\section*{Two-stage removal of chlorine from a HfCl$_2$ site}

\subsection*{1. Site, conventions, result}

A surface site is one Hf atom, bound to the oxide through oxygen, that carries two Cl ligands. In the water half-cycle each loss is
\begin{equation}
\mathrm{Hf{-}Cl + H_2O \rightarrow Hf{-}OH + HCl}.
\end{equation}

Premises of the model:
\begin{itemize}
\item every site has two Cl at $t=0$;
\item Cl leaves one at a time, by this reaction alone, and does not return;
\item the first loss has rate $k_1>0$, the second $k_2>0$, both constant in time.
\end{itemize}

Convention: $k_1$ and $k_2$ are rates \emph{per site}. Thus $k_1$ counts the loss of either of the two ligands. $P_j(t)$ is the probability that a site holds $j$ ligands, and $\bar n=2P_2+P_1$ is the mean number left.

\textbf{Result.} For $k_1\neq k_2$
\begin{equation}
\bar n(t)=2e^{-k_1t}+\frac{k_1}{k_1-k_2}\left(e^{-k_2t}-e^{-k_1t}\right),
\label{res}
\end{equation}
and for $k_1=k_2=k$
\begin{equation}
\bar n(t)=(2+kt)\,e^{-kt}.
\label{eq}
\end{equation}
The mean is a single exponential if and only if $k_1=2k_2$, the ratio for independent equivalent ligands. It is then $2e^{-k_2t}$.

\subsection*{2. First derivation: combinations that decay purely}

Gain and loss of each population give
\begin{equation}
\dot P_2=-k_1P_2,\qquad \dot P_1=k_1P_2-k_2P_1,
\label{rate}
\end{equation}
with $P_2(0)=1$, $P_1(0)=0$. The first equation gives $P_2=e^{-k_1t}$.

Seek a constant $a$ for which $u=P_1+aP_2$ decays at the rate $k_2$. From (\ref{rate}),
\begin{equation}
\dot u=-k_2P_1-(a-1)k_1P_2 .
\end{equation}
This equals $-k_2u$ if $(a-1)k_1=ak_2$, so
\begin{equation}
a=\frac{k_1}{k_1-k_2}\qquad(k_1\neq k_2).
\end{equation}
Since $u(0)=a$, it follows that $u=a\,e^{-k_2t}$. Write the mean in terms of the two decaying quantities:
\begin{equation}
\bar n=u+(2-a)P_2=a\,e^{-k_2t}+(2-a)\,e^{-k_1t}.
\label{modes}
\end{equation}
Collecting the terms in $a$ gives (\ref{res}).

For $k_1=k_2=k$ the condition on $a$ reads $a-1=a$ and has no solution. Then (\ref{rate}) gives directly
\begin{equation}
\frac{d}{dt}\left(e^{kt}P_1\right)=k\,e^{kt}P_2=k,
\end{equation}
so $P_1=kt\,e^{-kt}$, and (\ref{eq}) follows.

At $k_1=2k_2$ one has $a=2$. The term in $e^{-k_1t}$ drops out of (\ref{modes}), and the remaining term has amplitude 2.

\subsection*{3. Second derivation: waiting times}

Follow one site. Let $T_1$ be the wait for the first loss and $T_2$ the further wait for the second. They are independent, with
\begin{equation}
\Pr(T_1>t)=e^{-k_1t},\qquad \Pr(T_2>t)=e^{-k_2t}.
\end{equation}
The number of ligands at time $t$ is a sum of two indicators, each 1 if its condition holds and 0 otherwise:
\begin{equation}
n(t)=\mathbf 1[T_1>t]+\mathbf 1[T_1+T_2>t].
\end{equation}
It is 2 before the first loss, 1 between the losses and 0 after the second. The expectation of an indicator is a probability, hence
\begin{equation}
\bar n(t)=\Pr(T_1>t)+\Pr(T_1+T_2>t).
\label{surv}
\end{equation}

The second event happens in two exclusive ways: $T_1>t$, or $T_1=s<t$ with $T_2>t-s$. So
\begin{equation}
\Pr(T_1+T_2>t)=e^{-k_1t}+\int_0^t k_1e^{-k_1s}\,e^{-k_2(t-s)}\,ds .
\label{conv}
\end{equation}
For $k_1\neq k_2$ the integral is
\begin{equation}
k_1e^{-k_2t}\,\frac{1-e^{-(k_1-k_2)t}}{k_1-k_2}
=\frac{k_1}{k_1-k_2}\left(e^{-k_2t}-e^{-k_1t}\right).
\end{equation}
Insertion in (\ref{surv}) gives (\ref{res}). For $k_1=k_2=k$ the integrand is the constant $k\,e^{-kt}$, the integral is $kt\,e^{-kt}$, and (\ref{eq}) follows.

\textbf{Independent equivalent ligands.} Let each Cl have its own exponential lifetime with rate $\kappa$, independent of the other. Both survive to $t$ with probability $e^{-2\kappa t}$, so $k_1=2\kappa$. An exponential lifetime has no memory, so the survivor still leaves at rate $\kappa$, and $k_2=\kappa$. The mean is the sum of two equal survival probabilities, $2e^{-\kappa t}$, in agreement with (\ref{res}) at $k_1=2k_2$.

\textbf{Check by area.} The integral of a survival probability over all times is the mean wait. Equation (\ref{surv}) therefore requires
\begin{equation}
\int_0^\infty\bar n\,dt=\frac{1}{k_1}+\left(\frac{1}{k_1}+\frac{1}{k_2}\right)=\frac{2}{k_1}+\frac{1}{k_2}.
\end{equation}
Direct integration of (\ref{res}) gives the same value.

\subsection*{4. What each route assumes}

Both routes use two ligands at the start, single losses and no return.

\textbf{First route.} It needs the closed rate equations (\ref{rate}): at each time, the loss rate averaged over the sites with two ligands is $k_1$, and that averaged over the sites with one is $k_2$. Its solution fixes the laws of $T_1$ and of $T_1+T_2$, since $\Pr(T_1>t)=P_2$ and $\Pr(T_1+T_2>t)=P_2+P_1$.

\textbf{Second route.} It needs exponential laws for $T_1$ and $T_2$. Equation (\ref{surv}) holds for any joint law of the waits; independence enters at (\ref{conv}).

\textbf{Relation.} The premises of the second route imply those of the first. The integral in (\ref{conv}) is $P_1$, since it is the probability that one loss, and no second, has occurred. The probability density of $T_1+T_2$ at $t$ is
\begin{equation}
\int_0^t k_1e^{-k_1s}\,k_2e^{-k_2(t-s)}\,ds=k_2P_1 .
\end{equation}
This is the rate of second losses in (\ref{rate}). The rate of first losses is the density of $T_1$, namely $k_1e^{-k_1t}=k_1P_2$.

\subsection*{5. Why no other ratio gives a single exponential}

HCl leaves at the rate $-\dot{\bar n}=k_1P_2+k_2P_1$ per site. With $P_1=\bar n-2P_2$,
\begin{equation}
-\dot{\bar n}=k_2\bar n+(k_1-2k_2)P_2 .
\end{equation}
The apparent rate constant is therefore
\begin{equation}
\lambda(t)\equiv-\frac{\dot{\bar n}}{\bar n}=k_2+\frac{k_1-2k_2}{2+P_1/P_2}.
\label{lam}
\end{equation}
From (\ref{rate}),
\begin{equation}
\frac{P_1}{P_2}=k_1\int_0^t e^{(k_1-k_2)s}\,ds ,
\end{equation}
which rises strictly from zero for all positive rates, equal ones included. A single exponential has constant $\lambda$. By (\ref{lam}) this requires $k_1=2k_2$, and that ratio suffices.

The mean number $\bar n$ of ligands left per site is plotted on a logarithmic scale against $k_1t$, for $k_1=4k_2$, $k_1=2k_2$ and $k_1=k_2$. Only the curve for $k_1=2k_2$ is straight. The other two start with the same slope, then the one for $k_1=4k_2$ runs above the straight line and the one for $k_1=k_2$ below it.

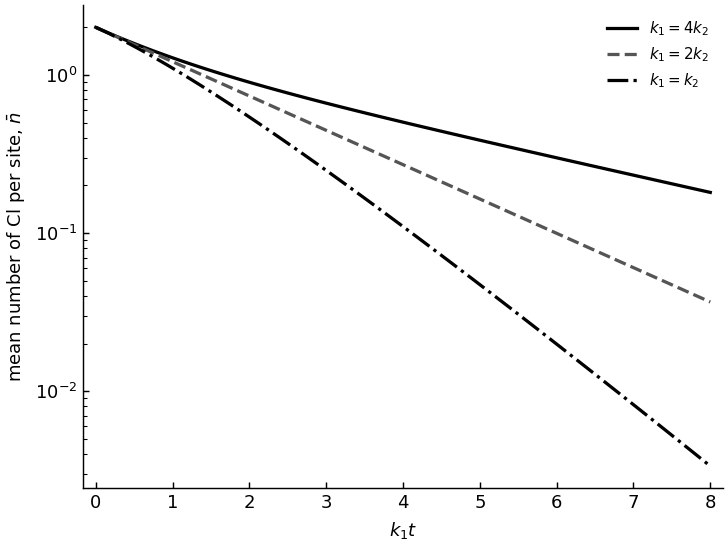

Three cases follow, all with $\lambda(0)=k_1/2$:
\begin{itemize}
\item $k_1>2k_2$: $\lambda$ falls with time, and $\bar n>2e^{-k_1t/2}$ for $t>0$;
\item $k_1=2k_2$: $\lambda=k_2$ throughout;
\item $k_1<2k_2$: $\lambda$ rises with time, and $\bar n<2e^{-k_1t/2}$ for $t>0$.
\end{itemize}

At $k_1=2k_2$ the populations are binomial. With $q=e^{-k_2t}$,
\begin{equation}
P_2=q^2,\qquad P_1=2q(1-q),\qquad P_0=(1-q)^2 .
\end{equation}

\subsection*{6. Model numbers under water}

Take water vapour as an ideal gas in equilibrium at 300~$^\circ$C, that is $T=$ 573.15~K, and at a constant pressure $p=$ 10~Pa. With molecular mass $m=$ 18.015~amu the flux onto the surface is
\begin{equation}
J=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}} ,
\end{equation}
here 259~nm$^{-2}$\,ms$^{-1}$. Let $k_i=\sigma_iJ$, with assumed reactive cross-sections per site $\sigma_1=$ 0.02~\AA$^2$ and $\sigma_2=$ 0.005~\AA$^2$. The rates are $k_1=$ 51.9~s$^{-1}$ and $k_2=$ 13.0~s$^{-1}$. These and all numbers below belong to the model.

\begin{center}
\begin{tabular}{cccc}
$t$ (ms) & $P_2$ & $P_1$ & $\bar n$\\ \hline
20 & 0.3545 & 0.5562 & 1.2651\\
50 & 0.0748 & 0.5976 & 0.7472\\
100 & 0.0056 & 0.3572 & 0.3684
\end{tabular}
\end{center}

\textbf{Peak of the one-chlorine state.} Setting $\dot P_1=0$ gives $k_1e^{-k_1t}=k_2e^{-k_2t}$, so
\begin{equation}
t_*=\frac{\ln(k_1/k_2)}{k_1-k_2},\qquad P_1(t_*)=\frac{k_1}{k_2}\,e^{-k_1t_*}.
\end{equation}
Here $t_*=$ 35.6~ms and $P_1(t_*)=$ 0.630.

\textbf{Length of the water step.} Let the target be a fraction $f=$ 0.01 of the initial Cl, so $\bar n=2f$. Since $\bar n$ falls strictly, this has one root, $t=$ 324~ms. A single exponential with the same initial slope, $2e^{-k_1t/2}$, would reach the target at $(2/k_1)\ln(1/f)=$ 178~ms. The true time is longer, as the case $k_1>2k_2$ demands.

\textbf{Varying pressure.} Let $p$ vary while $T$ and both $\sigma_i$ stay fixed. Define the dose per area $\Phi(t)=\int_0^tJ(t')\,dt'$. Since $d/dt=J\,d/d\Phi$, the rate equations become
\begin{equation}
\frac{dP_2}{d\Phi}=-\sigma_1P_2,\qquad \frac{dP_1}{d\Phi}=\sigma_1P_2-\sigma_2P_1 .
\end{equation}
They have the form of (\ref{rate}), so for $\sigma_1\neq\sigma_2$
\begin{equation}
\bar n=2e^{-\sigma_1\Phi}+\frac{\sigma_1}{\sigma_1-\sigma_2}\left(e^{-\sigma_2\Phi}-e^{-\sigma_1\Phi}\right).
\end{equation}
Under these premises, pulses of different shape and equal dose leave the same mean number of ligands. As a function of dose, the mean is a single exponential if and only if $\sigma_1=2\sigma_2$.